# Chlorine gettering: how metal stored in the surface oxide shifts the decay rate

A wafer of thickness $L$ loses dissolved metal of diffusivity $D$ through both faces, each with a removal velocity $s$. At late times the metal content decays as $e^{-\lambda_0 t}$, with

$$\lambda_0=\frac{4Dy_0^2}{L^2},\qquad y_0\tan y_0=B\equiv\frac{sL}{2D},\qquad 0<y_0<\frac{\pi}{2}. \tag{1}$$

This page examines one assumption behind (1): **the surface stores no metal**, so the flux leaving the silicon equals, at each instant, the flux carried off by the gas. We drop it by letting the metal dissolve in the oxide film that covers each face.

## Where the assumption enters

The wafer occupies $-L/2<x<L/2$ and is uniform in its plane and in temperature. The metal is dilute and fully dissolved, with no traps or precipitates. Its concentration $C(x,t)$ obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}.$$

Write $C_s$ for the concentration in the silicon at $x=L/2$, and $J=-D\,\partial C/\partial x$ for the outward flux there. The other face is its mirror image. Equation (1) rests on the boundary condition

$$J=sC_s. \tag{2}$$

The slowest mode has no node and is therefore even: $C\propto\cos(2yx/L)\,e^{-\lambda t}$, with $\lambda=4Dy^2/L^2$. For this mode

$$\frac{J}{C_s}=\frac{2D}{L}\,y\tan y, \tag{3}$$

and equating (3) to $s$ gives (1). For $B\ll1$ we have $y_0^2\simeq B$ and obtain the surface-removal limit $\lambda_0\simeq2s/L$. For $B\to\infty$ we have $y_0\to\pi/2$ and obtain the bulk-diffusion limit $\pi^2D/L^2$.

The assumption enters at (2), which fixes the flux from the present value of $C_s$. A film that holds metal gives some of it up while $C_s$ falls, and this adds a term to the flux balance.

## The term that was dropped

Each face carries an oxide of fixed thickness $h$. The coordinate $z$ runs from $0$ at the silicon to $h$ at the gas, and $c(z,t)$ is the metal concentration in the film. The premises for the film are:

- The metal diffuses with a constant diffusivity: $\partial c/\partial t=D_{\rm ox}\,\partial^2c/\partial z^2$.
- The interface is in local equilibrium, $c(0,t)=mC_s$, with a constant partition coefficient $m$ (oxide over silicon).
- The flux is continuous at the interface: $J=-D_{\rm ox}\,\partial c/\partial z$ at $z=0$.
- Chlorine removes metal irreversibly at the outer surface, with a first-order rate constant $k$: $-D_{\rm ox}\,\partial c/\partial z=kc$ at $z=h$.

In a steady state the profile is linear. With $\beta=kh/D_{\rm ox}$ it reads

$$c=mC_s\,g(z),\qquad g(z)=\frac{1+\beta\,(1-z/h)}{1+\beta}. \tag{4}$$

The flux through this profile has the form (2) and identifies the removal velocity:

$$s=\frac{mk}{1+\beta},\qquad\text{or}\qquad\frac1s=\frac1{mk}+\frac{h}{mD_{\rm ox}}. \tag{5}$$

Now let $c$ depend on time. Multiply the diffusion equation of the film by $g$ and integrate by parts twice. Since $g''=0$, boundary terms are all that remain:

$$\frac{d}{dt}\int_0^h g\,c\,dz=D_{\rm ox}\left[g\,\frac{\partial c}{\partial z}-g'c\right]_0^h .$$

The bracket vanishes at $z=h$, because $g$ and $c$ obey the same boundary condition there. At $z=0$ we use $g=1$, $c=mC_s$ and $-mD_{\rm ox}\,g'=s$. The right side becomes $J-sC_s$, so

$$J=sC_s+\frac{d}{dt}\int_0^h g\,c\,dz. \tag{6}$$

Equation (6) follows from the premises of the film with no further approximation. **Using (2) amounts to discarding its last term.** In the late decay the film is emptying, that term is negative, and the flux out of the silicon is less than $sC_s$.

## The first correction

### A storage length

For a slow decay, we evaluate the last term of (6) with the steady profile (4). This gives the corrected boundary condition

$$J=sC_s+a\,\frac{dC_s}{dt},\qquad a=m\int_0^h g^2\,dz=mh\,\frac{1+\beta+\beta^2/3}{(1+\beta)^2}. \tag{7}$$

The storage length $a$ tends to $mh$ when the surface reaction limits removal ($\beta\to0$), and to $mh/3$ when diffusion through the film does ($\beta\to\infty$). It is proportional to $m$, so a thin film that attracts the metal can have a storage length far greater than its thickness.

The two factors of $g$ in (7) have different origins. One describes how much metal sits at depth $z$. The other is the weight in (6): of the metal given up at depth $z$, the share $g$ reduces the flux out of the silicon. By conservation of metal, the remaining share $1-g$ adds to the flux into the gas.

### The shift of the rate

For a mode that decays as $e^{-\lambda t}$, condition (7) becomes $J=(s-a\lambda)C_s$. Inserting this in (3), with $\lambda=4Dy^2/L^2$, gives

$$y\tan y=B-\varepsilon y^2,\qquad\varepsilon=\frac{2a}{L}. \tag{8}$$

Put $y=y_0+\delta y$ and keep first order in $\varepsilon$. Using $\tan y_0=B/y_0$, the slope of the left side is

$$\tan y_0+y_0\left(1+\tan^2y_0\right)=\frac{y_0^2+B+B^2}{y_0}.$$

Hence $\delta y/y_0=-\varepsilon y_0^2/(y_0^2+B+B^2)$. The rate goes as $y^2$, so its relative shift is twice this:

$$\boxed{\;\lambda\simeq\lambda_0\,(1-\varepsilon w),\qquad w=\frac{2y_0^2}{y_0^2+B+B^2}\;} \tag{9}$$

Because $\tan y_0>y_0$, we have $B>y_0^2$ and therefore $0<w<1$. The first-order correction slows the decay, by a fraction smaller than $2a/L$.

The two limits of (1) respond differently:

- **Surface-removal limit.** For $B\to0$, $w\to1$ and $\lambda\simeq(2s/L)(1-2a/L)$. To first order this is $2s/(L+2a)$: each film adds a length $a$ to the reservoir that has to be drained.
- **Bulk-diffusion limit.** For $B\gg1$, $w\simeq\pi^2/(2B^2)$. The correction vanishes as $B\to\infty$ at fixed $\varepsilon$, because the surface concentration that fills the film goes to zero relative to the concentration at the centre.

## Two checks on the correction

### The full two-layer condition

The film can also be solved without inserting the steady profile. Define $q=h\sqrt{\lambda/D_{\rm ox}}$ and $u=1-z/h$. The mode that meets the condition at the gas side is

$$c\propto\left(\cos qu+\frac{\beta}{q}\sin qu\right)e^{-\lambda t}.$$

Dividing its flux at $z=0$ by $C_s=c(0,t)/m$ gives a velocity that depends on the rate:

$$s_{\rm eff}(\lambda)=\frac{mD_{\rm ox}}{h}\,\frac{\beta\cos q-q\sin q}{\cos q+(\beta/q)\sin q}. \tag{10}$$

By (3), the late rate follows from the smallest positive root of

$$y\tan y=\frac{L}{2D}\,s_{\rm eff}(\lambda),\qquad\lambda=\frac{4Dy^2}{L^2}. \tag{11}$$

Expanding (10) in powers of $q^2$ gives $s_{\rm eff}=s-a\lambda+\dots$, with the same $s$ and $a$ as (5) and (7). The next term carries a further factor $q^2$.

This expansion identifies the small parameter. Define the response time of the film,

$$\tau=\frac as=\frac{h^2}{D_{\rm ox}}\,\frac{1+\beta+\beta^2/3}{\beta(1+\beta)}.$$

Linearising (8) is justified when the relative change of the velocity, $\lambda\tau$, is small. Truncating (10) is justified when $q^2$ is small. Since $\tau>h^2/(3D_{\rm ox})$, we have $q^2<3\lambda\tau$, and the single condition $\lambda_0\tau\ll1$ covers both steps.

### An upper bound

Let $\psi$ stand for $C$ in the silicon and for $c/m$ in the film, so that it is continuous. The eigenvalue problem is then self-adjoint, with weight $1$ in the silicon and $m$ in the film. By Rayleigh's principle, any continuous, piecewise smooth trial function on the half wafer and its film gives

$$\lambda\le\frac{D\int_0^{L/2}\psi'^2\,dx+mD_{\rm ox}\int_0^h\psi'^2\,dz+mk\,\psi(h)^2}{\int_0^{L/2}\psi^2\,dx+m\int_0^h\psi^2\,dz}.$$

Take $\psi=\cos(2y_0x/L)$ in the silicon and $\psi=g(z)\cos y_0$ in the film. Call the first integral of the denominator $N$; it equals $(L/2w)\cos^2y_0$. The two film terms of the numerator add up to $s\cos^2y_0$, and an integration by parts with (1) turns the whole numerator into $\lambda_0N$. The denominator is $N+a\cos^2y_0=N(1+\varepsilon w)$. Therefore

$$\lambda\le\frac{\lambda_0}{1+\varepsilon w}. \tag{12}$$

The bound agrees with (9) to first order, and its derivation does not require $\lambda_0\tau$ to be small. Within these premises, (1) overestimates the late rate for a film of any capacity.

## Size of the correction for iron with HCl

Take iron in a silicon wafer of thickness 725 µm, held at 1000 °C in an ambient containing HCl. We describe it by a model with the assumed parameters below. Temperature and HCl content act through these values, and the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Diffusivity in silicon, $D$ | 2 × 10⁻⁶ cm²/s |
| Diffusivity in the oxide, $D_{\rm ox}$ | 1 × 10⁻¹³ cm²/s |
| Oxide thickness, $h$ | 50 nm |
| Partition coefficient, $m$ | 1000 |
| Surface rate constant, $k$ | 1 × 10⁻⁷ cm/s |

These give $\beta$ = 5, $s$ = 1.67 × 10⁻⁵ cm/s, $B$ = 0.302 and $y_0$ = 0.523. The surface-removal limit is 4.60 × 10⁻⁴ s⁻¹ and the bulk-diffusion limit is 0.00376 s⁻¹. The rate $\lambda_0$ = 4.17 × 10⁻⁴ s⁻¹ lies below both and closer to the first.

The storage length is $a$ = 19.9 µm, which is 398 times the thickness of the film. Thus $\varepsilon$ = 0.0549 and $w$ = 0.821. The response time is $\tau$ = 119 s, so the expansion parameter is $\lambda_0\tau$ = 0.0498. **The first correction lowers the rate by 4.51 %.**

| Treatment | Rate (s⁻¹) | Reduction from $\lambda_0$ (%) | Time for a tenfold fall in the late decay (s) |
|---|---|---|---|
| No storage, (1) | 4.170 × 10⁻⁴ | 0 | 5522 |
| First correction, (9) | 3.982 × 10⁻⁴ | 4.51 | 5783 |
| Upper bound on the rate, (12) | 3.990 × 10⁻⁴ | 4.31 | 5771 |
| Full condition, (11) | 3.988 × 10⁻⁴ | 4.37 | 5774 |

The first correction differs from the full result by 0.14 percentage points. For comparison, the finite diffusivity of the silicon lowers the rate from $2s/L$ to $\lambda_0$, by 9.30 %. In this model the storage correction is about half as large as that effect.

Storage also affects the inverse problem. Solving (1) for the removal velocity, given the late rate of the two-layer system, returns $s_{\rm eff}(\lambda)$ in place of $s$. Here that value is 1.59 × 10⁻⁵ cm/s, which is 4.81 % too low.

### Dependence on the partition coefficient

Changing $m$ with the other parameters fixed scales $s$ and $a$ together and leaves $\tau$ unchanged. The table adds three further assumed values of $m$.

| $m$ | $B$ | $\varepsilon$ | $\lambda_0\tau$ | Reduction from (9) (%) | Reduction from (11) (%) |
|---|---|---|---|---|---|
| 100 | 0.0302 | 0.00549 | 0.00544 | 0.538 | 0.536 |
| 1000 | 0.302 | 0.0549 | 0.0498 | 4.51 | 4.37 |
| 10000 | 3.02 | 0.549 | 0.259 | 11.5 | 12.3 |
| 100000 | 30.2 | 5.49 | 0.420 | 2.69 | 4.75 |

The reduction rises and then falls again, although the capacity of the film keeps growing. To see why, rewrite the first-order shift as

$$\varepsilon w=\lambda_0\tau\,\sigma,\qquad\sigma=\frac{d\ln\lambda_0}{d\ln s}=\frac{2B}{y_0^2+B+B^2}.$$

At small $m$ the decay is slow compared with the response of the film, and $\lambda_0\tau$ goes to zero. At large $m$ the factor $\lambda_0\tau$ levels off at $\pi^2D\tau/L^2$, while $\sigma\simeq2/B$ goes to zero as bulk diffusion takes control. In the last row $\lambda_0\tau$ has reached 0.42, and (9) accounts for 57 % of the full reduction.

The reduction peaks on the bulk-diffusion side of $B=1$ and fades toward both limits; the first correction follows the full result at small $m$ but falls short of it at large $m$. The curves show $1-\lambda/\lambda_0$ against $m$ from (11), (9) and (12), with $L$, $D$, $D_{\rm ox}$, $h$ and $k$ fixed at the values above, so that $\beta$ = 5 and $\tau$ = 119 s throughout. Since (12) bounds the rate from above, its curve lies below the full result at every $m$.

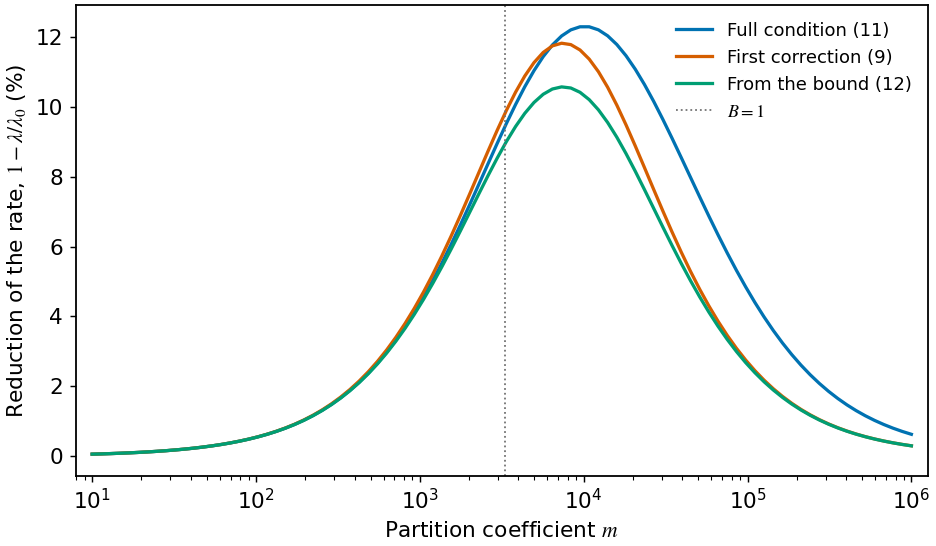

## Range of validity

Equations (6) and (10) to (12) hold for dilute, fully dissolved metal with constant $D$, $D_{\rm ox}$, $m$ and $k$. They assume two identical films of fixed thickness, local equilibrium at the interfaces, irreversible first-order removal into the gas, and, for the rates, times late enough that the slowest mode dominates. The first correction (9) was derived under the additional condition $\lambda_0\tau\ll1$.